**The statement under comment.** A hole at energy $x$ beyond the mobility edge, counted positive into the valence band, contributes to conduction with $\sigma(x)=Bx^s$, $s>0$. In the mobility gap, $x<0$, $\sigma(x)=0$. With the Fermi level at $x=0$,

$$\sigma=B\,\Gamma(s+1)\,\eta(s)\,(kT)^s,\qquad S=\frac{k}{q}\,\frac{(s+1)\,\eta(s+1)}{\eta(s)} .$$

Here $q>0$ is the elementary charge and $\eta(s)=\sum_{n\ge1}(-1)^{n-1}n^{-s}$. The premises are linear response, independent carriers that keep their energy while they carry current, a temperature-independent $B$, and the power law at every $x>0$.

**On "contributes".** Let $f=1/(\exp(x/kT)+1)$ be the hole occupation and $F$ the gradient of the hole electrochemical potential, divided by $-q$. Under these premises the current density is

$$j=\int\sigma(x)\left(-\frac{\partial f}{\partial x}\right)\left[F-\frac{x}{qT}\nabla T\right]dx .$$

At $\nabla T=0$ this gives $\sigma=\int\sigma(x)(-\partial f/\partial x)\,dx$. At $j=0$, with the convention $F=S\nabla T$, it gives $S=\langle x\rangle/(qT)$. The average is weighted by $\sigma(x)(-\partial f/\partial x)$. Since $x>0$ wherever $\sigma(x)\neq0$, $S$ is positive.

**On the smallest model: one mode.** Let a single mode add a constant $A$ to $\sigma(x)$ above a threshold $y$, and nothing below it. Put $t=x/kT$, $u=y/kT$ and $w(t)=\exp(-t)/(1+\exp(-t))^2$. Its two moments are

$$K_0(u)=\int_u^\infty w\,dt=\frac{1}{\exp(u)+1},$$

$$K_1(u)=\int_u^\infty t\,w\,dt=\frac{u}{\exp(u)+1}+\ln\left(1+\exp(-u)\right).$$

The second follows by parts from $w=-df/dt$. The first term of $K_1$ is the threshold energy, and the second is the energy carried above it.

With the threshold at the edge, $u=0$, the mode has

$$\sigma=\frac{A}{2},\qquad S=\frac{k}{q}\,2\ln2 ,$$

a Seebeck coefficient of 0.119 mV/K. The general statement gives the same as $s\to0^+$ with $B=A$, because $\eta(s)\to1/2$ and $\eta(1)=\ln2$.

**On getting from one mode to a power.** A power law is a stack of such modes:

$$Bx^s=\int_0^x sB\,y^{s-1}\,dy .$$

The integrands are non-negative, so the order of integration may be exchanged:

$$\sigma=B(kT)^s\int_0^\infty s\,u^{s-1}K_0(u)\,du .$$

Now expand $K_0(u)=\sum_{n\ge1}(-1)^{n-1}\exp(-nu)$. After $N$ terms the remainder is at most $\exp(-Nu)$ in magnitude. Its integral against $u^{s-1}$ is therefore at most $\Gamma(s)/N^s$, which vanishes as $N\to\infty$. Termwise integration is thus allowed for every $s>0$ and gives $s\,\Gamma(s)\,\eta(s)=\Gamma(s+1)\,\eta(s)$.

**On the factor $s+1$.** Stacking $K_1$ gives two terms. The threshold energies give $s\,\Gamma(s+1)\,\eta(s+1)$. The energies above threshold, after one integration by parts, give $\Gamma(s+1)\,\eta(s+1)$. Their sum carries the factor $s+1$, and division by $\Gamma(s+1)\,\eta(s)$ yields the stated $S$.

**On $s=1$.** The thresholds are now spread uniformly in energy. The form $\eta(s)=(1-2^{1-s})\,\zeta(s)$ reads zero times infinity at $s=1$, but the alternating series gives $\eta(1)=\ln2$. With $\eta(2)=\pi^2/12$,

$$\sigma=B\,kT\ln2,\qquad S=\frac{k}{q}\,\frac{\pi^2}{6\ln2} .$$

The threshold energies and the energies above threshold each supply $\pi^2/12$ of the total $\pi^2/6$.

**On numbers.** Take a model film set up for cubic GeSb$_2$Te$_4$ at its annealing-driven transition, with $s=1$, the Fermi level at the edge, $T=$ 10 K and an assumed $B=$ 20 S/(cm meV). The thermal energy is 0.862 meV. The stack column below comes from numerical integration over the modes, the last column from the general statement.

| Quantity | Stack of modes | General statement |
|---|---|---|
| $\sigma$ (S/cm) | 11.946 | 11.946 |
| $S$ (mV/K) | 0.20450 | 0.20450 |

The conductivity rests on the assumed $B$. The Seebeck coefficient does not, since $B$ cancels. If the Fermi level stays at the edge as $T$ changes, $\sigma$ is proportional to $T$ while $S$ stays constant.

**On why the metallic formula fails here.** For a Fermi level at depth $x_F>0$, a first-order expansion of $\sigma(x)$ about $x_F$ gives

$$S=\frac{\pi^2k^2T}{3q}\,\frac{\sigma'(x_F)}{\sigma(x_F)}=\frac{\pi^2k^2T}{3q}\,\frac{s}{x_F} ,$$

which diverges as $x_F\to0^+$. At the edge itself, for $s=1$, the slope of $\sigma(x)$ is $B$ on one side and zero on the other, so the expansion has no starting point. The full integral stays finite.

The first-order expansion about $x_F$ is compared here with the full integral for $s=1$, as a function of the depth $x_F/kT$. The two curves merge when the Fermi level lies many $kT$ inside the band. Towards the edge the metallic formula keeps rising, while the full integral levels off at the edge value of 0.205 mV/K.

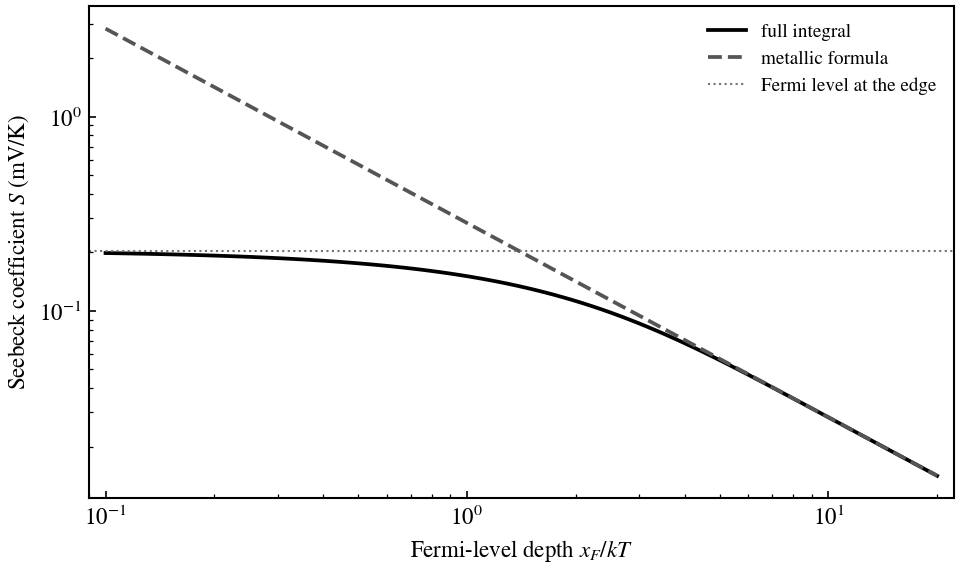

